# The Sommerfeld fine-structure formula

An electron bound to a point nucleus of charge $Ze$, moving by the laws of special relativity and restricted by two quantum conditions, has the energies

$$
E=mc^2\left[1+\frac{(Z\alpha)^2}{\left(n_r+\sqrt{k^2-Z^2\alpha^2}\right)^2}\right]^{-1/2}.
$$

The integer $n_r$ counts quanta of radial motion, and the integer $k$ counts quanta of angular momentum. States with the same sum $n_r+k$ but different $k$ have different energies. This splitting is called the fine structure, and it is tied to a steady rotation of the electron's orbit in its own plane.

## 1. Premises and conventions

We use SI units. The electron has rest mass $m$ and charge $-e$, with $e>0$. The speed of light is $c$, Planck's constant is $h$, and $\hbar=h/2\pi$. The fine-structure constant $\alpha$ and two abbreviations are defined by

$$
\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar c},\qquad \zeta=Z\alpha,\qquad \kappa=\frac{Ze^2}{4\pi\varepsilon_0}=\zeta\hbar c .
$$

The energy $E$ includes the rest energy, so an electron at rest far from the nucleus has $E=mc^2$. The binding energy is $W=mc^2-E$.

The derivation rests on four premises.

**P1. The system.** The nucleus is a point charge fixed at the origin. A single electron, treated as a point charge without spin, has the potential energy $-\kappa/r$ at distance $r$. There are no external fields.

**P2. The motion.** The electron obeys relativistic classical mechanics and does not radiate while it is on an allowed orbit.

**P3. The quantum conditions.** An allowed orbit stays between a smallest radius $r_1>0$ and a finite largest radius $r_2$. In polar coordinates $(r,\varphi)$ in the orbital plane, with conjugate momenta $p_r$ and $p_\varphi$, its two action integrals are whole multiples of $h$:

$$
J_\varphi=\oint p_\varphi\,d\varphi=kh,\qquad J_r=\oint p_r\,dr=n_rh . \tag{1}
$$

Each integral runs over one cycle of its own coordinate. For $\varphi$ this is an increase by $2\pi$, and for $r$ it is the trip from $r_1$ to $r_2$ and back. A circular orbit is included as the limit $r_1=r_2$.

**P4. The frequency condition.** A photon emitted in a transition between two allowed orbits carries the difference of their energies. Its wavelength is $hc$ divided by that difference.

## 2. The two conserved quantities

For speed $v$, write the Lorentz factor as $\Gamma=(1-v^2/c^2)^{-1/2}$. The lower-case letter $\gamma$ is reserved for a constant of the orbit, defined in Section 3. The electron's momentum is $\mathbf p=\Gamma m\mathbf v$.

The Coulomb force points along the radius and exerts no torque about the nucleus. The angular momentum $\mathbf r\times\mathbf p$ is therefore a constant vector, and the motion stays in the plane perpendicular to it. We orient this plane so that $\varphi$ increases with time. With a dot for the time derivative, $v^2=\dot r^2+r^2\dot\varphi^2$.

The relativistic Lagrangian for P1 and P2 is

$$
\mathcal L=-mc^2\sqrt{1-\frac{\dot r^2+r^2\dot\varphi^2}{c^2}}+\frac{\kappa}{r}.
$$

Differentiating it with respect to the two velocities gives the conjugate momenta:

$$
p_r=\frac{\partial\mathcal L}{\partial\dot r}=\Gamma m\dot r,\qquad p_\varphi=\frac{\partial\mathcal L}{\partial\dot\varphi}=\Gamma mr^2\dot\varphi\equiv L . \tag{2}
$$

The Lagrangian does not contain $\varphi$, so $L$ is constant; it is the magnitude of the angular momentum. The Lagrangian does not contain the time explicitly either, so the energy is constant too:

$$
E=p_r\dot r+p_\varphi\dot\varphi-\mathcal L=\Gamma mv^2+\frac{mc^2}{\Gamma}-\frac{\kappa}{r}=\Gamma mc^2-\frac{\kappa}{r}. \tag{3}
$$

The last step uses $v^2/c^2+1/\Gamma^2=1$. Multiplying this same identity by $\Gamma^2m^2c^4$ gives $(\Gamma mc^2)^2=m^2c^4+c^2p^2$. By (2), $p^2=p_r^2+L^2/r^2$, and by (3), $\Gamma mc^2=E+\kappa/r$. The velocities can thus be eliminated:

$$
\left(E+\frac{\kappa}{r}\right)^2=m^2c^4+c^2\left(p_r^2+\frac{L^2}{r^2}\right). \tag{4}
$$

For given $E$ and $L$, equation (4) fixes the magnitude of the radial momentum at every radius.

## 3. The radial motion and its turning points

Expand the square in (4), divide by $c^2$ and collect powers of $1/r$:

$$
p_r^2=-A+\frac{2B}{r}-\frac{C}{r^2}, \tag{5}
$$

where

$$
A=m^2c^2-\frac{E^2}{c^2},\qquad B=\frac{E\kappa}{c^2},\qquad C=L^2-\frac{\kappa^2}{c^2}. \tag{6}
$$

The square of the Coulomb energy has produced the term $\kappa^2/(c^2r^2)$. It has the same dependence on $r$ as the centrifugal term $-L^2/r^2$ and the opposite sign, so it lowers the coefficient of that term from $L^2$ to $C$.

The turning points are the radii at which $p_r=0$. They are the roots of the quadratic $r^2p_r^2=-Ar^2+2Br-C$. For the motion required by P3, this quadratic must be positive between two positive roots and negative outside them, which requires $A>0$. The sum of the roots is $2B/A$ and their product is $C/A$, so $B$ and $C$ must be positive as well. By (6), these three conditions amount to

$$
0<E<mc^2,\qquad L>\frac{\kappa}{c}. \tag{7}
$$

Since $E>0$, the quantity $E+\kappa/r$ is positive, as $\Gamma mc^2$ must be. The squaring that led to (4) has therefore added no false solution in this range.

Because $C$ is positive, we can define a number $\gamma$ between 0 and 1 by

$$
C=\gamma^2L^2,\qquad \gamma=\sqrt{1-\frac{\kappa^2}{c^2L^2}} . \tag{8}
$$

Solving the quadratic gives the turning points

$$
r_1=\rho(1-\eta),\qquad r_2=\rho(1+\eta),\qquad \rho=\frac BA,\qquad \eta=\sqrt{1-\frac{AC}{B^2}} . \tag{9}
$$

Here $\rho$ is the average of the two turning radii, and $\eta=(r_2-r_1)/(r_2+r_1)$ is called the eccentricity. Real roots require $B^2\ge AC$, so $0\le\eta<1$, with $\eta=0$ for a circle.

## 4. The shape of the orbit and the perihelion advance

To find $r$ as a function of $\varphi$, divide the two momenta in (2). The Lorentz factor cancels, leaving $p_r/L=r^{-2}\,dr/d\varphi$. In terms of $u=1/r$ this reads $p_r=-L\,du/d\varphi$. Insert it in (5) and complete the square:

$$
L^2\left(\frac{du}{d\varphi}\right)^2=-A+2Bu-Cu^2=C\left[\frac{B^2\eta^2}{C^2}-\left(u-\frac BC\right)^2\right].
$$

The left side cannot be negative, so $u$ stays within $B\eta/C$ of the value $B/C$. For $\eta>0$ we may therefore write $u=(B/C)(1+\eta\cos\psi)$, with a phase $\psi$ that increases along the orbit. Both sides then contain the factor $(B\eta/C)^2\sin^2\psi$, and cancelling it leaves

$$
L^2\left(\frac{d\psi}{d\varphi}\right)^2=C,\qquad\text{so that}\qquad \frac{d\psi}{d\varphi}=\gamma .
$$

The point of closest approach to the nucleus is called the perihelion. Measuring $\varphi$ from a perihelion gives $\psi=\gamma\varphi$, and the orbit is

$$
r(\varphi)=\frac{C/B}{1+\eta\cos\gamma\varphi}. \tag{10}
$$

With $\gamma=1$, which is the limit of (8) as $c\to\infty$ at fixed $\kappa$ and $L$, this is a closed ellipse with the nucleus at a focus. With $\gamma<1$, the radius returns to its minimum when $\gamma\varphi$ has grown by $2\pi$, that is, after the electron has swept the angle $2\pi/\gamma$. This exceeds a full turn by

$$
\Delta\varphi=2\pi\left(\frac1\gamma-1\right). \tag{11}
$$

The perihelion thus advances in the direction of motion by $\Delta\varphi$ in each radial period, counted from one perihelion to the next. The advance depends on $L$ and is independent of $E$.

## 5. The two action integrals

The angular action is immediate, because $p_\varphi=L$ is constant:

$$
J_\varphi=\int_0^{2\pi}L\,d\varphi=2\pi L . \tag{12}
$$

In the radial action, $p_r$ and $dr$ are both positive on the way out and both negative on the way in. The two halves of the cycle contribute equally. Factorising the quadratic of Section 3 by its roots gives

$$
J_r=2\int_{r_1}^{r_2}\frac{\sqrt{A\,(r-r_1)(r_2-r)}}{r}\,dr .
$$

Substitute $r=\rho(1-\eta\cos\theta)$, with $\theta$ running from 0 to $\pi$. Then $(r-r_1)(r_2-r)=\rho^2\eta^2\sin^2\theta$ and $dr=\rho\eta\sin\theta\,d\theta$, so the square root disappears:

$$
J_r=2\rho\sqrt A\int_0^\pi\frac{\eta^2\sin^2\theta}{1-\eta\cos\theta}\,d\theta .
$$

The numerator can be written as $(1-\eta\cos\theta)(1+\eta\cos\theta)-(1-\eta^2)$. The integral therefore splits into two:

$$
\int_0^\pi\frac{\eta^2\sin^2\theta}{1-\eta\cos\theta}\,d\theta=\int_0^\pi(1+\eta\cos\theta)\,d\theta-(1-\eta^2)\int_0^\pi\frac{d\theta}{1-\eta\cos\theta}.
$$

The first integral on the right equals $\pi$. For the second, put $t=\tan(\theta/2)$, so that $\cos\theta=(1-t^2)/(1+t^2)$ and $d\theta=2\,dt/(1+t^2)$. It becomes an arctangent integral:

$$
\int_0^\pi\frac{d\theta}{1-\eta\cos\theta}=\int_0^\infty\frac{2\,dt}{(1-\eta)+(1+\eta)t^2}=\frac{\pi}{\sqrt{1-\eta^2}} .
$$

Collecting the pieces gives $J_r=2\pi\rho\sqrt A\,\bigl(1-\sqrt{1-\eta^2}\bigr)$. By (9), $\rho\sqrt A=B/\sqrt A$ and $\sqrt{1-\eta^2}=\sqrt{AC}/B$. Hence

$$
J_r=2\pi\left(\frac{B}{\sqrt A}-\sqrt C\right). \tag{13}
$$

The first term depends on the energy and the second on the angular momentum. Their difference is zero for a circle, where $B^2=AC$, and positive for every other bound orbit.

## 6. Quantisation

The first condition in (1), combined with (12), gives $L=k\hbar$. Since $\kappa/c=\zeta\hbar$, equations (7) and (8) become

$$
k>\zeta,\qquad \gamma=\sqrt{1-\frac{Z^2\alpha^2}{k^2}},\qquad \sqrt C=\hbar\gamma k=\hbar\sqrt{k^2-\zeta^2}. \tag{14}
$$

The inequality excludes $k=0$. For the elements up to bismuth, with $Z$ = 83, the parameter $\zeta$ is at most 0.606, so every positive integer $k$ is admitted. Because $J_r\ge0$, the radial number takes the values $n_r=0,1,2,\dots$

The energy enters (13) through

$$
\frac{B}{\sqrt A}=\frac{E\kappa/c^2}{\sqrt{m^2c^4-E^2}\,/c}=\frac{\hbar\zeta E}{\sqrt{m^2c^4-E^2}} .
$$

Set $J_r=2\pi\hbar n_r$ in (13), divide by $2\pi\hbar$ and move the angular-momentum term to the other side:

$$
\frac{\zeta E}{\sqrt{m^2c^4-E^2}}=N,\qquad N\equiv n_r+\sqrt{k^2-\zeta^2}. \tag{15}
$$

Squaring gives $\zeta^2E^2=N^2(m^2c^4-E^2)$, or $E^2(N^2+\zeta^2)=N^2m^2c^4$. Condition (7) selects the positive root, $E=mc^2N/\sqrt{N^2+\zeta^2}$. Dividing numerator and denominator by $N$ yields the **Sommerfeld fine-structure formula**:

$$
\boxed{E=mc^2\left[1+\frac{(Z\alpha)^2}{\left(n_r+\sqrt{k^2-Z^2\alpha^2}\right)^2}\right]^{-1/2}} \tag{16}
$$

It holds under P1 to P3 for integers $n_r\ge0$ and $k>Z\alpha$. No expansion in $v/c$ or in $Z\alpha$ has been made.

The same quantities fix the size and shape of each allowed orbit. Equation (16) gives $\sqrt A=mc\,\zeta/\sqrt{N^2+\zeta^2}$, and (15) says that $B/\sqrt A=\hbar N$. Inserting these in (9), with the Bohr radius $a_0=\hbar/(mc\alpha)$, gives

$$
\rho=\frac{a_0}{Z}\,N\sqrt{N^2+\zeta^2},\qquad \eta=\sqrt{1-\frac{k^2-\zeta^2}{N^2}} . \tag{17}
$$

Since $N\ge\sqrt{k^2-\zeta^2}$, the eccentricity is real, and every admitted pair of integers belongs to an orbit. The orbits with $n_r=0$ are the circles.

## 7. The fine structure

Define the principal quantum number $n=n_r+k$, and label the energies $E_{n,k}$. For $\zeta<1$ and a given $n$, the allowed values are $k=1,\dots,n$. The number $N$ can then be written as

$$
N=n-\delta_k,\qquad \delta_k=k-\sqrt{k^2-\zeta^2}=\frac{\zeta^2}{k+\sqrt{k^2-\zeta^2}} .
$$

The last form shows that $\delta_k$ decreases as $k$ grows, and (16) shows that $E$ increases with $N$. Each $n$ therefore has $n$ distinct levels. The level with $k=1$ is the most tightly bound, and the circular orbit with $k=n$ is the least tightly bound.

To see how the splitting scales with nuclear charge, expand in $\zeta$ at fixed $n$ and $k$. From $\delta_k=\zeta^2/(2k)+O(\zeta^4)$ we get

$$
\frac1{N^2}=\frac1{n^2}+\frac{\zeta^2}{kn^3}+O(\zeta^4).
$$

The binomial series turns (16) into

$$
\frac{E}{mc^2}=1-\frac{\zeta^2}{2N^2}+\frac{3\zeta^4}{8N^4}+O(\zeta^6).
$$

Inserting the expansion of $1/N^2$ and collecting the terms in $\zeta^4$ gives

$$
E_{n,k}=mc^2\left[1-\frac{\zeta^2}{2n^2}-\frac{\zeta^4}{2n^4}\left(\frac nk-\frac34\right)+O(\zeta^6)\right]. \tag{18}
$$

The first term is the rest energy. The second, the Bohr term, is independent of $k$ and scales as $Z^2$. The third lowers every level, since $n/k\ge1$, and it separates the levels of equal $n$ by amounts that scale as $Z^4$.

The expansion (18) is compared with the full formula (16) in the figure, which shows the binding energies of the two $n=2$ levels, divided by their Bohr value $mc^2\zeta^2/8$, as functions of $Z$. Both levels start at the Bohr value and separate as $Z$ grows, and the expansion stays close to the full result for the circular orbit $k=2$. For the eccentric orbit $k=1$ it falls visibly short at large $Z$: at $Z$ = 83 the full binding energy exceeds the Bohr value by 14.4 percent, whereas (18) gives 11.5 percent.

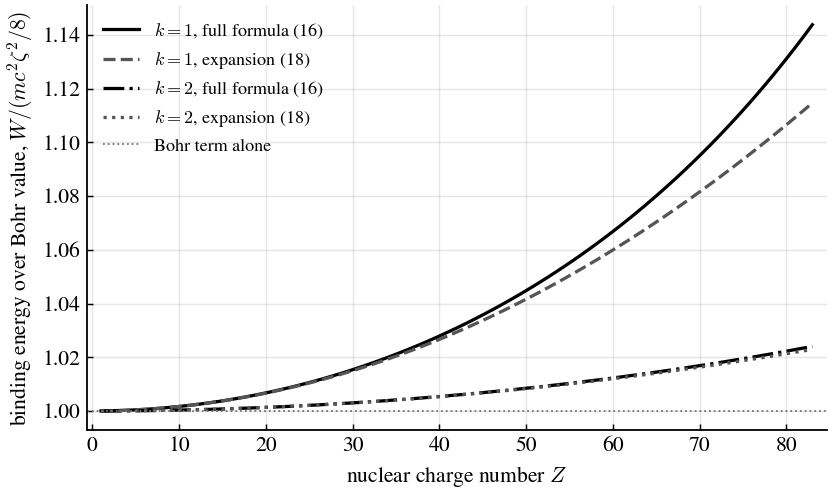

For $n=2$, the Bohr term gives the distance $E_{\rm B}$ to the ground level, and the third term gives the leading splitting $\Delta E_0$ between $k=2$ and $k=1$:

$$
E_{\rm B}=\frac38\,mc^2\zeta^2,\qquad \Delta E_0=\frac{1}{32}\,mc^2\zeta^4 . \tag{19}
$$

## 8. Two checks on the result

### Circular orbits from the force balance

On a circle the speed is constant, and the momentum vector turns at the rate $v/r$. The force balance is $\Gamma mv^2/r=\kappa/r^2$, and the angular momentum is $L=\Gamma mvr$. Together these give $v=\kappa/L=c\zeta/k$, so the condition $k>\zeta$ says that the speed on the circle is below $c$.

The force balance also gives $\kappa/r=\Gamma mv^2$. Equation (3) then becomes

$$
E=\Gamma m(c^2-v^2)=\frac{mc^2}{\Gamma}=mc^2\sqrt{1-\frac{\zeta^2}{k^2}} . \tag{20}
$$

Setting $n_r=0$ in (15) gives $N^2+\zeta^2=k^2$, and (16) reduces to this same expression. On a circular orbit, $\gamma$ is thus the reciprocal of the Lorentz factor.

### The perihelion advance from the energy formula

The action-angle theorem of classical mechanics applies to bounded, separable motion. It states that when the energy is written as a function of the actions, its derivative with respect to each action is the frequency of the corresponding cycle. Equation (16) is such a function if $n_r=J_r/h$ and $k=J_\varphi/h$ are treated as continuous variables.

The energy depends on both through $N$, with $\partial N/\partial n_r=1$ and $\partial N/\partial k=1/\gamma$. The radial frequency and the mean number of turns per unit time are therefore

$$
\nu_r=\frac1h\frac{dE}{dN}=\frac{mc^2\zeta^2}{h\,(N^2+\zeta^2)^{3/2}},\qquad \nu_\varphi=\frac{\nu_r}{\gamma}.
$$

The electron makes $1/\gamma$ turns per radial period, in agreement with (11). The perihelion itself rotates at the frequency $\nu_\varphi-\nu_r$.

Raising $k$ at fixed $n$ lowers $n_r$ by the same amount, so $(\partial E/\partial k)_n=h(\nu_\varphi-\nu_r)$. Integrating between neighbouring levels gives

$$
E_{n,k+1}-E_{n,k}=h\int_k^{k+1}\nu_r\left(\frac1\gamma-1\right)dk', \tag{21}
$$

where $\nu_r$ and $\gamma$ are evaluated at angular quantum number $k'$ and fixed $n$. The fine-structure splitting is $h$ times the rotation frequency of the perihelion, averaged over the classical orbits between the two levels.

## 9. Numerical illustration: the Lyman-alpha doublet of Fe$^{25+}$

The ion Fe$^{25+}$ has one electron and a nucleus with $Z$ = 26. All numbers below belong to the model defined by P1 to P4, with a fixed point nucleus and an electron without spin. With $1/\alpha$ = 137.036 and $mc^2$ = 510.999 keV, the coupling parameter is $\zeta$ = 0.18973.

We define the Lyman-alpha doublet as the two photon energies that P4 assigns to the differences between the $n=2$ levels and the $n=1$ level. The premises fix these energies and contain no rule for the intensities.

Write $\gamma_1=\sqrt{1-\zeta^2}$ for the value of $\gamma$ at $k=1$; here it equals 0.98184. The levels $(n,k)=(1,1)$ and $(2,2)$ are circles and follow from (20). The level $(2,1)$ has $N=1+\gamma_1$, so that $N^2+\zeta^2=2(1+\gamma_1)$. The three energies are

$$
E_{1,1}=mc^2\gamma_1,\qquad E_{2,1}=mc^2\sqrt{\frac{1+\gamma_1}{2}},\qquad E_{2,2}=mc^2\sqrt{1-\frac{\zeta^2}{4}} .
$$

Their binding energies, with the orbit dimensions from (17), are as follows.

| $n$ | $k$ | $n_r$ | $N$ | $W$ (eV) | $\rho$ (pm) | $\eta$ |
|---|---|---|---|---|---|---|
| 1 | 1 | 0 | 0.98184 | 9281.74 | 2.00 | 0 |
| 2 | 1 | 1 | 1.98184 | 2325.73 | 8.03 | 0.869 |
| 2 | 2 | 0 | 1.99098 | 2304.56 | 8.10 | 0 |

On the eccentric orbit $(2,1)$ the electron moves between 1.05 pm and 15.0 pm from the nucleus. By (11), its perihelion advances by 0.116 rad, or 6.66 degrees, in each radial period. The perihelion completes one revolution in 54.1 radial periods.

The frequency condition gives the two components of the doublet.

| Upper level $(n,k)$ | Lower level $(n,k)$ | Photon energy (eV) | Wavelength (pm) |
|---|---|---|---|
| (2, 2) | (1, 1) | 6977.19 | 177.699 |
| (2, 1) | (1, 1) | 6956.02 | 178.240 |

The Bohr term in (19) would give a single line at 6898.09 eV, below both components. The leading splitting in (19) is $\Delta E_0$ = 20.69 eV. The full formula (16) gives a splitting that is larger by 2.3 percent, and numerical integration of the perihelion frequency in (21) reproduces the full value, 21.17 eV.

The model's Lyman-alpha doublet of Fe$^{25+}$ is thus centred at 6.967 keV, with its components separated by $E_{2,2}-E_{2,1}$ = **21.17 eV**, or 0.541 pm in wavelength.